# Appendix: Critical radius, diffusivity and capillary length from the changing shape of a growing γ′ particle

## 1. Readings and unknowns

A nearly spherical γ′ particle grows at constant temperature in supersaturated Ni–Al. Its shape at time $t$ is

$$r(\theta,t)=R(t)+\delta_2(t)\,P_2(\cos\theta)+\delta_3(t)\,P_3(\cos\theta),$$

where $P_l$ is the Legendre polynomial of degree $l$ and both amplitudes are small compared with $R$. The readings below are made for the exercise. They have the form and the rounding of averages over repeated runs of a kinetic simulation in which both deformations are seeded at the start.

| Time (s) | $R$ (nm) | $\delta_2$ (nm) | $\delta_3$ (nm) |
|---|---|---|---|
| 0 | 20.0 ± 0.1 | 1.00 ± 0.02 | 1.20 ± 0.02 |
| 1200 | 70.0 ± 0.3 | not read | not read |
| 3600 | 120.0 ± 0.5 | 1.60 ± 0.02 | 0.50 ± 0.02 |

The atomic fraction of Al far from the particle is held at $c_\infty$ = 0.1450. The fraction in the matrix at equilibrium with a flat interface is read as $c_e$ = 0.1400 ± 0.0002, and that in the particle as $c_p$ = 0.240 ± 0.001. All errors are standard errors, taken as independent. The times and $c_\infty$ are taken as exact.

The unknowns are the critical nucleus radius $R^*$, the diffusivity $D$ in the matrix and the capillary length $d_0$. The amplitudes give $R^*$ without any use of time. The growth of the radius then gives the product of $D$ and the supersaturation, and the compositions separate the two factors.

## 2. Model

Define the reduced composition and the supersaturation by

$$u=\frac{c-c_e}{c_p-c_e},\qquad \Omega=\frac{c_\infty-c_e}{c_p-c_e}.$$

The model is one-sided: the particle has uniform composition and solute diffuses in the matrix alone. Interfacial energy is isotropic, elastic stress is left out, and the interface is in local equilibrium. The equations are taken at leading order in small $\Omega$ at fixed $R/R^*$. The field is then quasi-static, and the composition jump at the interface is $c_p-c_e$:

$$\nabla^2u=0,\qquad u\to\Omega\ \ (r\to\infty),\qquad u=d_0K,\qquad v_n=D\,\frac{\partial u}{\partial n}\ \text{ at the interface.}$$

Here $K$ is the sum of the two principal curvatures, positive for a sphere, $n$ points into the matrix, and $v_n$ is the interface velocity along $n$.

For a sphere $K=2/R$, so that

$$u=\Omega-\left(\Omega-\frac{2d_0}{R}\right)\frac{R}{r},\qquad
\frac{dR}{dt}=\frac{D\Omega}{R}\left(1-\frac{R^*}{R}\right),\qquad R^*=\frac{2d_0}{\Omega}.\tag{1}$$

A sphere smaller than $R^*$ shrinks and a larger one grows, which identifies $R^*$ as the critical nucleus radius.

## 3. Growth of one harmonic

Add $\delta_lP_l$ to the sphere, with $l\ge2$. Because $P_l$ is an eigenfunction of the angular Laplacian with eigenvalue $-l(l+1)$, the curvature to first order is

$$K=\frac2R+\frac{(l-1)(l+2)}{R^2}\,\delta_lP_l .$$

Let $G=(\Omega-2d_0/R)/R$ be the radial gradient of $u$ at the unperturbed interface. The field acquires the decaying harmonic $b\,\delta_lP_l(R/r)^{l+1}$. The condition $u=d_0K$, evaluated on the displaced interface, gives

$$G+b=\frac{(l-1)(l+2)d_0}{R^2}.$$

The gradient of the spherical field changes by $-2G\delta_lP_l/R$ between the old and the new interface position, and the added harmonic contributes $-(l+1)b\,\delta_lP_l/R$. The difference between normal and radial velocity is of second order. Hence

$$\frac{1}{\delta_l}\frac{d\delta_l}{dt}=\frac{D}{R}\bigl[-2G-(l+1)b\bigr]
=\frac{(l-1)D}{R}\left[G-\frac{(l+1)(l+2)d_0}{R^2}\right].$$

With the abbreviations

$$n_l=\frac{(l+1)(l+2)}2,\qquad p_l=(l-1)\,n_l,$$

and $d_0=\Omega R^*/2$ this becomes

$$\frac{1}{\delta_l}\frac{d\delta_l}{dt}=\frac{(l-1)D\Omega}{R^2}\left[1-(1+n_l)\frac{R^*}{R}\right].\tag{2}$$

The amplitude therefore grows when $R>(1+n_l)R^*$: beyond $7R^*$ for $l=2$ and beyond $11R^*$ for $l=3$.

The relative deformation $\delta_l/R$ obeys a different criterion. Subtracting $(dR/dt)/R$ from equation (2) gives

$$\frac{d}{dt}\ln\frac{\delta_l}{R}=\frac{D\Omega}{R^2}\left[(l-2)-\bigl(l-2+p_l\bigr)\frac{R^*}{R}\right].\tag{3}$$

For $l\ge3$ the particle departs further from a sphere in relative terms when $R>R^*[1+p_l/(l-2)]$, which is $21R^*$ for $l=3$. For $l=2$ the bracket is $-6R^*/R$, so the relative deformation decays at every radius.

## 4. Eliminating time

For $R>R^*$ the radius increases steadily and can replace time as the variable. Dividing equation (2) by equation (1) removes $D\Omega$:

$$g_l(R)\equiv\frac{d\ln\delta_l}{d\ln R}=(l-1)\,\frac{R-(1+n_l)R^*}{R-R^*}.\tag{4}$$

Partial fractions give

$$\frac{g_l(R)}{R}=(l-1)\left[\frac{1+n_l}{R}-\frac{n_l}{R-R^*}\right].$$

Let the subscripts 0 and 1 on $R$ mark the first and last readings, and let $\rho_l$ be the last amplitude divided by the first. Integration from $R_0$ to $R_1$ yields

$$\rho_l=\left(\frac{R_1}{R_0}\right)^{l-1}\left(\frac{1-R^*/R_0}{1-R^*/R_1}\right)^{p_l}.\tag{5}$$

The first factor is the amplification without capillarity; the second is the capillary damping accumulated along the way.

Equation (5) can be inverted in closed form. Define a number that contains data alone,

$$q_l=\left[\rho_l^{1/(l-1)}\,\frac{R_0}{R_1}\right]^{1/n_l}.$$

Then $1-R^*/R_0=q_l(1-R^*/R_1)$, which is linear in $R^*$, and

$$R^*=\frac{R_0R_1(1-q_l)}{R_1-q_lR_0}.\tag{6}$$

For $R_1>R_0$ and $0<q_l<1$ this solution is unique and lies between 0 and $R_0$, as the growth law requires.

The readings give $q_2$ = 0.8023 and $q_3$ = 0.8002. The two harmonics thus supply two estimates:

- from $l=2$: $R^*$ = 4.56 nm
- from $l=3$: $R^*$ = 4.61 nm

## 5. Errors of the critical radius

Take the logarithm of equation (5) and vary all quantities. With

$$B=\frac{R_1-R_0}{(R_0-R^*)(R_1-R^*)},$$

the variation of $R^*$ contributes $-p_lB\,dR^*$. The variations of the radii at fixed $R^*$ contribute $g_l(R_1)\,d\ln R_1-g_l(R_0)\,d\ln R_0$, because equation (5) is the integral of equation (4). Therefore

$$dR^*=\frac{-\,d\ln\rho_l+g_l(R_1)\,d\ln R_1-g_l(R_0)\,d\ln R_0}{p_lB}.\tag{7}$$

The amplitude ratio has the relative variance

$$\sigma_{\rho}^2=\left(\frac{\sigma_\delta}{\delta_l(0)}\right)^2+\left(\frac{\sigma_\delta}{\delta_l(t_1)}\right)^2,$$

where $\sigma_\delta$ is the standard error of one amplitude and $t_1$ is the time of the last reading. For independent errors the variance of $R^*$ is the sum of the squares of the three terms in equation (7).

Two consequences follow. First, at given radii and $R^*$, an error in $\ln\rho_l$ is divided by $p_l$, which is 6 for $l=2$ and 20 for $l=3$. Secondly, a radius read at the threshold $(1+n_l)R^*$ has no first-order effect on the result, because $g_l$ vanishes there.

The contributions to the standard error of $R^*$, each evaluated at the estimate from the same harmonic, are:

| Source | From $l=2$ (nm) | From $l=3$ (nm) |
|---|---|---|
| Amplitudes | 0.070 | 0.038 |
| $R_0$ | 0.011 | 0.018 |
| $R_1$ | 0.0094 | 0.0044 |
| Total, in quadrature | 0.072 | 0.043 |

The estimates share the radii, so their errors are correlated. For the difference of the estimates, the coefficients of each radius in equation (7) must be subtracted before squaring, whereas the amplitude terms of the two harmonics add in quadrature. The difference is 0.047 nm and its standard error is 0.080 nm. The two harmonics are consistent with one critical radius.

The estimate from $l=3$ has the smaller standard error and is used from here on:

$R^*$ = 4.61 ± 0.04 nm.

## 6. The growth coefficient

Write $A=D\Omega$. Equation (1) separates into $A\,dt=R^2\,dR/(R-R^*)$. Since $R^2/(R-R^*)=R+R^*+R^{*2}/(R-R^*)$, integration gives $At_1=J$ with

$$J=\frac{R_1^2-R_0^2}{2}+R^*(R_1-R_0)+R^{*2}\ln\frac{R_1-R^*}{R_0-R^*}.\tag{8}$$

The readings yield $A$ = 2.08 nm²/s.

The reading at 1200 s has entered neither inversion. Replacing $R_1$ in equation (8) by the radius at that time and solving for it gives 69.9 nm. This differs from the reading, 70.0 nm, by less than the standard error of the reading.

The error of $A$ must include the fact that $R^*$ was obtained from the same radii. Differentiation of equation (8) gives

$$dJ=\frac{R_1^2}{R_1-R^*}\,dR_1-\frac{R_0^2}{R_0-R^*}\,dR_0+J'\,dR^*,$$

$$J'=R_1-R_0+2R^*\ln\frac{R_1-R^*}{R_0-R^*}+R^{*2}B.$$

Substituting equation (7) with $l=3$ leaves independent errors alone:

$$d\ln A=\lambda_1\,d\ln R_1+\lambda_0\,d\ln R_0+\lambda_\rho\,d\ln\rho_3,$$

$$\lambda_1=\frac1J\left[\frac{R_1^3}{R_1-R^*}+\frac{J'g_3(R_1)}{p_3B}\right],\quad
\lambda_0=-\frac1J\left[\frac{R_0^3}{R_0-R^*}+\frac{J'g_3(R_0)}{p_3B}\right],\quad
\lambda_\rho=-\frac{J'}{Jp_3B}.$$

The coefficients are $\lambda_1$ = 2.013, $\lambda_0$ = -0.013 and $\lambda_\rho$ = -0.014. The last radius contributes the largest part of the error, and the quadratic sum gives a relative standard error of 0.84 percent:

$A$ = 2.08 ± 0.02 nm²/s.

## 7. Diffusivity and capillary length

The two parameters follow from

$$D=\frac A\Omega,\qquad d_0=\frac{\Omega R^*}{2}.\tag{9}$$

At fixed $c_\infty$ the supersaturation varies with the composition readings as

$$d\ln\Omega=-\frac{1-\Omega}{c_\infty-c_e}\,dc_e-\frac{dc_p}{c_p-c_e}.\tag{10}$$

The small difference $c_\infty-c_e$ in the first denominator amplifies the error of $c_e$. The data give $\Omega$ = 0.050 ± 0.002, a relative error of 3.9 percent.

The composition readings are independent of the shape readings, so the relative variance of $\Omega$ adds to that of $A$ for $D$, and to that of $R^*$ for $d_0$. The results are:

| Parameter | Value | Standard error |
|---|---|---|
| $D$ (nm²/s) | 41.7 | 1.7 |
| $d_0$ (nm) | 0.115 | 0.005 |

These two errors are not independent. An error that raises $\Omega$ lowers $D$ and raises $d_0$ by the same factor. The covariance of the logarithms is

$$\mathrm{cov}(\ln D,\ln d_0)=\mathrm{cov}(\ln A,\ln R^*)-\sigma_{\ln\Omega}^2,$$

and the correlation coefficient is -0.94. In the product the supersaturation cancels:

$$Dd_0=\frac{AR^*}{2}.\tag{11}$$

Its relative error follows by adding, for each of $\ln R_1$, $\ln R_0$ and $\ln\rho_3$, the coefficient in $d\ln A$ to the coefficient in $dR^*/R^*$ before squaring. This gives

$Dd_0$ = 4.81 ± 0.06 nm³/s.

The relative error is 1.3 percent, against 4.0 percent for $D$ and 4.0 percent for $d_0$. The shape history thus fixes the product more closely than either factor.

All quoted errors come from the readings. They do not include corrections beyond leading order in $\Omega$ or beyond first order in the amplitudes.

## 8. The stability history of the particle

The inferred $R^*$ turns the thresholds of Section 3 into lengths. Each threshold is a fixed multiple of $R^*$, so its standard error is the same multiple of the error of $R^*$.

| Event | Radius | Value (nm) |
|---|---|---|
| $\delta_2$ begins to grow | $7R^*$ | 32.3 ± 0.3 |
| $\delta_3$ begins to grow | $11R^*$ | 50.7 ± 0.5 |
| $\delta_3/R$ begins to grow | $21R^*$ | 96.9 ± 0.9 |

The particle starts below all three thresholds and ends above them. Both amplitudes therefore pass through a minimum between the first and the last reading.

For $l=3$, equation (5) with $R_1$ replaced by $11R^*$ puts the minimum at 0.27 nm. The amplitude has risen from there to the last reading of 0.50 nm, although that reading is still below the initial 1.20 nm. An amplitude ratio below one thus does not show that the particle is stable at the end of the interval: the ratio sums up the whole path, whereas stability at the end depends on $R_1/R^*$.

How can $\delta_3$ end below its initial value and still be growing? The plot shows both amplitudes against the radius according to equation (5), with $R^*$ = 4.61 nm and each curve starting from the first reading at $R_0$ = 20.0 nm. The amplitude $\delta_3$ falls until $11R^*$ and then recovers only part of its loss, whereas $\delta_2$ turns earlier, at $7R^*$, and ends above its initial value.

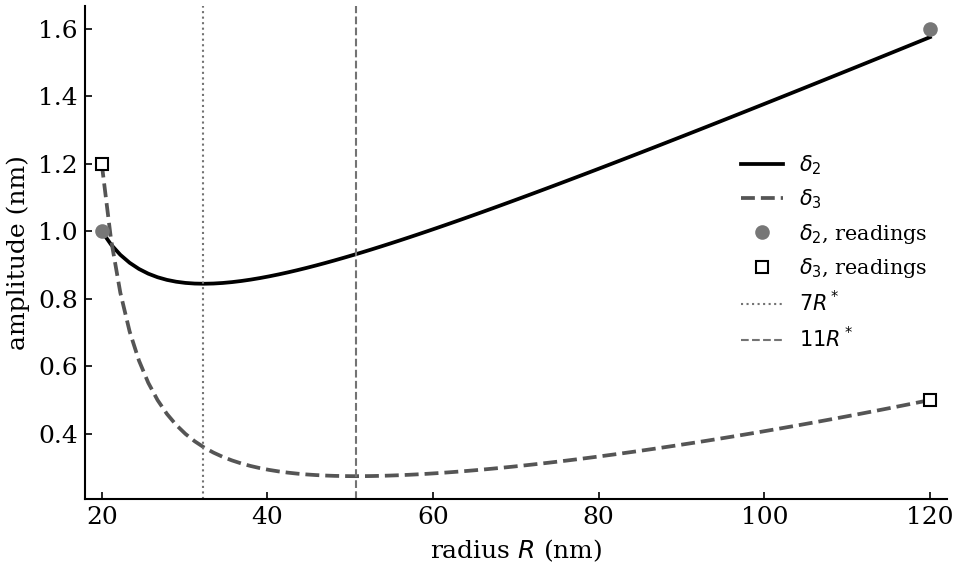

At the last reading the two harmonics also differ in their relative deformation. By equation (3), $\delta_3/R$ is increasing because $R_1>21R^*$, while $\delta_2/R$ is decreasing even though $\delta_2$ itself grows.